# The 60 GHz band of a model O₂: response to isotopes and fields

## Question

A model O₂ molecule has an assumed $^3\Sigma_g^-$ state with

$$H/h=B\mathbf N^2+\tfrac23\lambda(3S_z^2-\mathbf S^2).$$

Here $\mathbf N$, $\mathbf S$ and $\mathbf J=\mathbf N+\mathbf S$ are the rotational, electron-spin and total angular momenta in units of $\hbar$, and $z$ is the bond axis. Assume:

- $B$ = 43 GHz for ¹⁶O₂, inversely proportional to the reduced mass, and $\lambda$ = 60 GHz for all isotopes;
- a magnetic moment $-g\mu_B\mathbf S$ with $g$ = 2;
- nuclear spin $I=0$ for ¹⁶O and ¹⁸O, $I$ = 2.5 for ¹⁷O, and no hyperfine coupling.

The masses are 16, 17 and 18 amu, and $T$ = 300 K. The reference line is $(N,J)=(1,2)\to(1,1)$.

Predict, then calculate, how its frequency $\nu$ and integrated absorption per molecule $A$ change from ¹⁶O₂ to (a) ¹⁸O₂, (b) ¹⁷O₂, (c) ¹⁶O¹⁸O. Do electric dipole lines appear? Then find its electric dipole absorption for ¹⁶O₂ at rest in (d) a static electric field, (e) a static magnetic field.

## Solution

### The selection rule

For identical nuclei the molecular symmetry group is $\{E,(12),E^*,(12)^*\}$, where $(12)$ exchanges the nuclei and $E^*$ inverts all coordinates. Label species by parity $\pm$ and by s or a for even or odd under $(12)$.

The space-fixed dipole $\mu_Z=\sum_i q_iZ_i$ is unchanged by permutations and reversed by permutation-inversions. Its species is therefore $\Gamma^*=(-\mathrm s)$. A nonzero matrix element needs a totally symmetric integrand, so

$$\Gamma'\otimes\Gamma''\supset\Gamma^*.$$

Because the dipole is a vector, $\Delta J=0,\pm1$, excluding $0\leftrightarrow0$. Because it does not act on nuclear spins, the nuclear spin species is conserved. The magnetic moment is axial, and the quadrupole moment and polarizability contain two coordinate factors, so these three operators are totally symmetric.

A $\Sigma^-$ level has parity $(-1)^{N+1}$, and a g state is even under $(12)^*$. Odd $N$ is thus $(+\mathrm s)$ and even $N$ is $(-\mathrm a)$. Spin-zero nuclei require s, which removes even $N$. Since $(+\mathrm s)\otimes(+\mathrm s)=(+\mathrm s)$, the band of ¹⁶O₂ is electric dipole forbidden and magnetic dipole allowed.

### Predictions by reasoning

For $hB,h\lambda\ll k_BT$, the odd and even levels each contribute about $3k_BT/2hB$ to the partition function, before multiplication by their nuclear spin weights $g_o$ and $g_e$. At fixed frequency and line strength this gives

$$A\propto fB,\qquad f=\frac{g_o}{g_o+g_e}.$$

Heavier nuclei lower $B$. The level $(3,2)$ then approaches $(1,2)$ and pushes it further down, while $(1,1)$ has no such partner. Hence **$\nu$ rises and $A$ falls** in (a)–(c).

**(a)** The symmetry is unchanged: $f=1$, and no electric dipole lines appear.

**(b)** Fermions require a total function of type a. Odd $N$ takes the $I(2I+1)$ = 15 antisymmetric spin states and even $N$ the $(I+1)(2I+1)$ = 21 symmetric ones, so $f=5/12$. Both parities now occur, but $(+\mathrm s)\otimes(-\mathrm a)=(-\mathrm a)\ne\Gamma^*$. Electric dipole lines remain forbidden.

**(c)** The group shrinks to $\{E,E^*\}$ with $\Gamma^*=(-)$. All $N$ occur, so $f=1/2$. Electric dipole lines between odd and even $N$ become allowed. The reference line joins equal parities and stays magnetic.

**(d)** The perturbation $-\mu_ZF$ of a field $F$ breaks $E^*$. It induces a dipole $\alpha_{ZZ}F$, and the totally symmetric polarizability connects $(+\mathrm s)$ levels. Electric absorption grows from zero as $F^2$.

**(e)** The Zeeman term is totally symmetric. The labels survive, and the electric dipole absorption stays **zero**.

### Calculation

Put $x=J(J+1)$ and express energies as frequencies. The level $N=J\ge1$ lies at $Bx+2\lambda/3$. The levels $N=J\pm1$ mix; in the basis $|S_z|=1$, $S_z=0$ their matrix is

$$\begin{pmatrix}Bx+\frac23\lambda&-2B\sqrt x\\-2B\sqrt x&B(x+2)-\frac43\lambda\end{pmatrix},$$

with eigenvalues

$$B(x+1)-\tfrac13\lambda\pm R_J,\qquad R_J=\sqrt{B^2(2J+1)^2-2B\lambda+\lambda^2}.$$

The single $J=0$ level lies at $2B-4\lambda/3$. The fine-structure intervals tend to $\lambda$ at large $N$, forming the band. The reference line has $E_u=2B+2\lambda/3$ and $E_l=7B-\lambda/3-R_2$, so

$$\nu=\lambda-5B+R_2,$$

which is 56.34 GHz for the model ¹⁶O₂.

Let $w_N$ and $w_S$ be the weights of $N=1$ and $|S_z|=1$ in the lower state. The Hellmann–Feynman theorem gives $\partial E_l/\partial B=12-10w_N$ and $\partial E_l/\partial\lambda=2w_S-4/3$, whence

$$w_N=\frac12+\frac{25B-\lambda}{10R_2},\qquad w_S=\frac12+\frac{B-\lambda}{2R_2}.$$

Thus $\partial\nu/\partial B=-10(1-w_N)<0$, confirming the predicted sign.

The spin operator conserves $N$. Summing over the projection $M$ of $\mathbf J$ with the Wigner–Eckart theorem gives

$$D=\sum_M|\langle u|S_Z|l\rangle|^2=30\begin{Bmatrix}1&1&1\\2&1&1\end{Bmatrix}^2w_N=\tfrac56w_N.$$

With $Q$ the partition function summed over these levels, including spin weights,

$$A\propto\frac{g_o\,\nu D}{Q}\left(e^{-hE_l/k_BT}-e^{-hE_u/k_BT}\right).$$

The model's results, relative to ¹⁶O₂, are:

| Change | Shift of $\nu$ (GHz) | $A$ ratio, predicted | $A$ ratio, calculated |
|---|---|---|---|
| (a) ¹⁸O₂ | +1.06 | 0.889 | 0.919 |
| (b) ¹⁷O₂ | +0.53 | 0.392 | 0.399 |
| (c) ¹⁶O¹⁸O | +0.50 | 0.472 | 0.480 |

The frequency and the population difference together supply a factor of about $\nu^2$; including it brings each prediction within one percent of the calculation. In (c), the newly allowed electric dipole line $(0,1)\to(1,0)$ lies at $R_1-B-\lambda$ = 15.9 GHz.

The absorption $A$ of the reference line, relative to ¹⁶O₂, is plotted against the nuclear mass, treated as continuous, for two identical spin-zero nuclei ($f=1$) at $\lambda$ = 60 GHz and $T$ = 300 K. The prediction $A\propto B$ falls faster than the calculated curve because it omits the rise of $\nu$ with mass. Including the factor $\nu^2$ closes most of the gap.

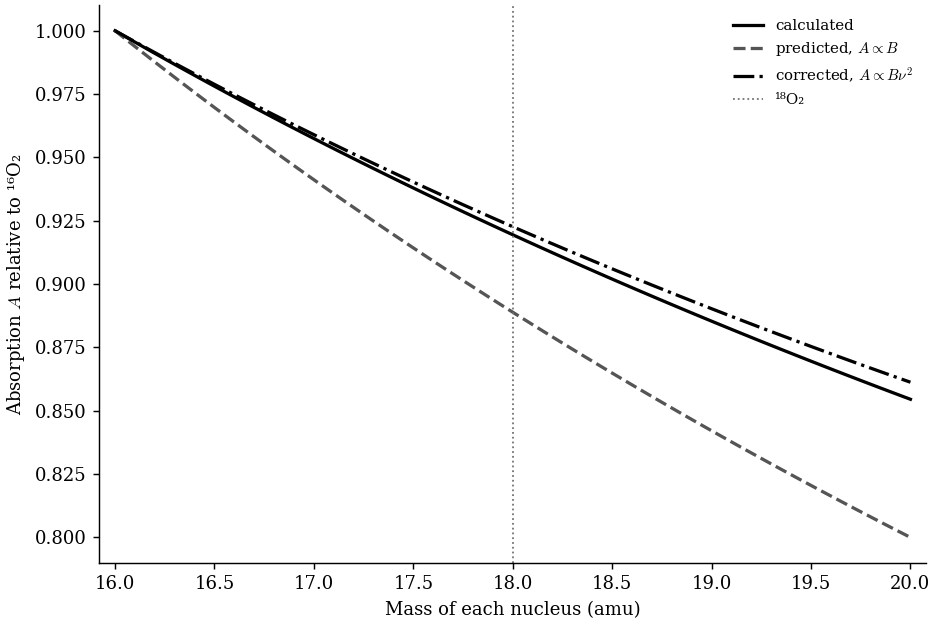

For (d), take the static field and the microwave electric vector along $Z$. With $\theta$ the angle between bond and field,

$$\alpha_{ZZ}=\bar\alpha+\tfrac23\Delta\alpha\,P_2(\cos\theta),$$

where $\Delta\alpha=\alpha_\parallel-\alpha_\perp$. The mean $\bar\alpha$ cannot connect orthogonal states. The Legendre polynomial $P_2$ conserves $S_z$, and the upper state has $|S_z|=1$, so

$$P=\sum_M|\langle u|P_2|l\rangle|^2=3\begin{pmatrix}1&2&2\\-1&0&1\end{pmatrix}^2w_S=\tfrac3{10}w_S.$$

The microwave magnetic amplitude is the electric amplitude divided by $c$. It drives $\Delta M=\pm1$, whereas the induced dipole drives $\Delta M=0$, so the two do not interfere. By isotropy its zero-field strength sum is still $D$. To lowest order in $F$, the ratio of induced electric to zero-field magnetic absorption is

$$r=\left(\frac{2c\,\Delta\alpha\,F}{3g\mu_B}\right)^2\frac PD.$$

For an assumed frequency-independent $\Delta\alpha/4\pi\varepsilon_0$ = 1 Å³ and $F$ = 10⁷ V/m, the model gives $r$ = 2.4 × 10⁻⁵. Doubling the field quadruples $r$, and reversing it leaves $r$ unchanged.